# Solution key: the fast-exchange assumption in the linewidth of an adsorbed CO stretch

**Problem.** The C–O stretch of CO on a ruthenium surface is coupled to the frustrated translation of the molecule. Each quantum in the translation moves the stretch frequency by $d$. The translation has thermal occupation $n>0$ and energy relaxation rate $g$. For $|d|(2n+1)\ll g$ the line shifts by $nd$ and gains the full width at half maximum

$$\Delta_0=\frac{2d^2n(n+1)}{g}.$$

(a) Solve the exchange model without the inequality. (b) Show where the inequality enters. (c) Derive the first correction to the width. (d) Evaluate it for a model of this system.

**Conventions and premises.** All frequencies, shifts and widths are angular. Frequencies $\omega$ are counted from the stretch line of a molecule with no quantum in the translation, and coherences vary as $e^{-i\omega t}$. The translation is harmonic. Its quantum number $m$ jumps up at rate $gn(m+1)$ and down at rate $g(n+1)m$, whatever the state of the stretch. Hence $d\langle m\rangle/dt=-g(\langle m\rangle-n)$, which identifies $g$ as the energy relaxation rate. Excitation of the stretch leaves $m$ unchanged, and no other broadening is included. Write $\delta=d/g$ and $N=2n+1$.

## (a) Solution for any $\delta$ (6 marks)

Let $c_m(t)$ be the stretch coherence of molecules with $m$ quanta in the translation. It obeys

$$\dot c_m=-idm\,c_m+g(n+1)\left[(m+1)c_{m+1}-m c_m\right]+gn\left[m c_{m-1}-(m+1)c_m\right],$$

and starts from the thermal distribution $c_m(0)=n^m/(n+1)^{m+1}$. Insert $c_m=A(t)\,z(t)^m$. The terms independent of $m$ and those proportional to $m$ give

$$\dot A=gA\left[(n+1)z-n\right],\qquad \dot z=g\left[(n+1)z^2-(N+i\delta)z+n\right].$$

The total coherence is $C=\sum_m c_m=A/(1-z)$. Define $u=1/C=(1-z)/A$ and $v=z/A$, so that $1/A=u+v$. Differentiation turns the nonlinear pair into a linear one:

$$\dot u=i\delta g\,v,\qquad \dot v=g\left[nu-(1+i\delta)v\right],\qquad u(0)=1,\quad v(0)=n.$$

Eliminating $v$ gives $\ddot u+g(1+i\delta)\dot u-ig^2n\delta\,u=0$. With

$$S=\sqrt{1+2iN\delta-\delta^2},\qquad \operatorname{Re}S>0,$$

the solution is

$$u=u_+e^{-\lambda t}+u_-e^{-(\lambda+gS)t},\qquad \lambda=\frac g2\,(1+i\delta-S),\qquad u_\pm=\frac{S\pm(1+iN\delta)}{2S}.$$

The coherence is $C=1/u$, and the line is $I(\omega)\propto\operatorname{Re}\int_0^\infty C(t)\,e^{i\omega t}dt$.

## (b) Where the inequality enters (3 marks)

Nothing in part (a) requires $\delta$ to be small. The inequality enters when $S$ is expanded in powers of $\delta$ and $\lambda$ is cut off after $\delta^2$:

$$\lambda\approx-ind-\frac{d^2n(n+1)}{g}.$$

Since $C\propto e^{\lambda t}$ at this order, the line is a Lorentzian centred at $-\operatorname{Im}\lambda=nd$ with full width $-2\operatorname{Re}\lambda=\Delta_0$.

The zeros of $S^2$ lie at $\delta=i\left(N\pm\sqrt{N^2-1}\right)$. The zero nearer to the origin sets the radius of convergence, so the expansion converges for

$$\frac{|d|}{g}\left[2n+1+2\sqrt{n(n+1)}\right]<1.$$

The bracket lies between $N$ and $2N$. The relevant comparison is therefore between $g$ and $|d|(2n+1)$, not between $g$ and $|d|$ alone.

## (c) First correction (6 marks)

Carry the expansion of $\lambda$ to fourth order:

$$\frac{\lambda}{g}=-in\delta-n(n+1)\delta^2+iN\,n(n+1)\delta^3+n(n+1)\left[1+5n(n+1)\right]\delta^4+O(\delta^5).$$

It remains to show that $\lambda$ alone fixes the width to this order. Put $r=-u_-/u_+=-n(n+1)\delta^2+O(\delta^3)$. Because $u_++u_-=1$, for small $\delta$

$$C=(1-r)\,e^{\lambda t}\sum_{k=0}^{\infty}r^k e^{-kgSt}.$$

- **Terms with $k\ge1$.** Near the line centre they contribute $O(\delta^2)/g$ to the integral, while the $k=0$ peak has height of order $1/(g\delta^2)$. They change the width by a relative amount $O(\delta^4)$.
- **Prefactor $1-r$.** Its phase is $O(\delta^3)$. Reversing the sign of the phase mirrors the $k=0$ line about its centre, so the width is even in the phase and changes by a relative amount $O(\delta^6)$.

Both lie beyond relative order $\delta^2$. The full width is therefore

$$\boxed{\Delta=\frac{2d^2n(n+1)}{g}\left\{1-\left[1+5n(n+1)\right]\frac{d^2}{g^2}+\dots\right\}}$$

The first correction narrows the line for either sign of $d$. Since $1+5n(n+1)=(5N^2-1)/4$, its relative size is below $\tfrac54\left(N|d|/g\right)^2$.

The third-order term of $\lambda$ gives the corresponding peak position,

$$\omega_{\text{peak}}=nd-(2n+1)\,n(n+1)\frac{d^3}{g^2}+\dots,$$

so the first correction reduces the magnitude of the shift.

## (d) Size for the model of CO on ruthenium (5 marks)

Take a temperature of 300 K and these assumed parameters: a translational quantum of 6 meV, a relaxation rate $g$ of 10¹² s⁻¹, and a negative $d$ of magnitude 3 × 10¹⁰ s⁻¹. The numbers below belong to this model.

The Bose–Einstein occupation is $n=$ 3.83, which gives $|d|(2n+1)/g=$ 0.260. The left side of the convergence condition in part (b) is 0.518, so the expansion converges.

The relative correction to the width is

$\left[1+5n(n+1)\right]d^2/g^2=$ 8.41 %.

For comparison, the width of the full line follows from evaluating $I(\omega)$ with the $C(t)$ of part (a) and locating its maximum and its two half-maximum points. Division by $2\pi c$ converts angular frequency to wavenumber.

| Quantity | Width (s⁻¹) | Width (cm⁻¹) |
|---|---|---|
| Fast-exchange formula $\Delta_0$ | 3.33 × 10¹⁰ | 0.177 |
| With first correction | 3.05 × 10¹⁰ | 0.162 |
| Full line | 3.08 × 10¹⁰ | 0.164 |

The full line is narrower than $\Delta_0$ by 7.41 %. The difference between this figure and the first correction comes from the higher orders in $\delta$.

The width with the first correction is compared with $-2\operatorname{Re}\lambda$, the width given by the unexpanded $\lambda$ of part (a) alone, both relative to $\Delta_0$ and as functions of $|d|$ at fixed $n=$ 3.83 and $g=$ 10¹² s⁻¹. Both curves fall further below the fast-exchange formula as $|d|$ grows. The first correction falls faster, so it increasingly overstates the narrowing given by $\lambda$.

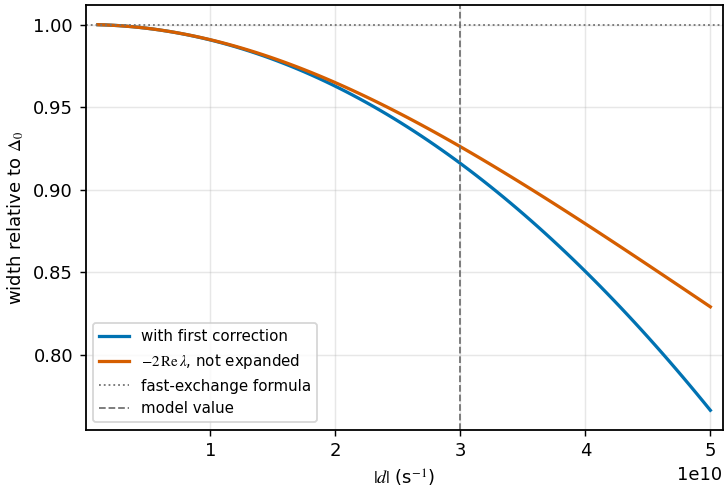

The peak shift changes from $nd=$ −1.15 × 10¹¹ s⁻¹ to −1.11 × 10¹¹ s⁻¹ with its first correction; the maximum of the full line lies at −1.11 × 10¹¹ s⁻¹.

**Answer.** Dropping the fast-exchange assumption lowers the model's linewidth by 8.4 % in first correction and by 7.4 % in the full solution.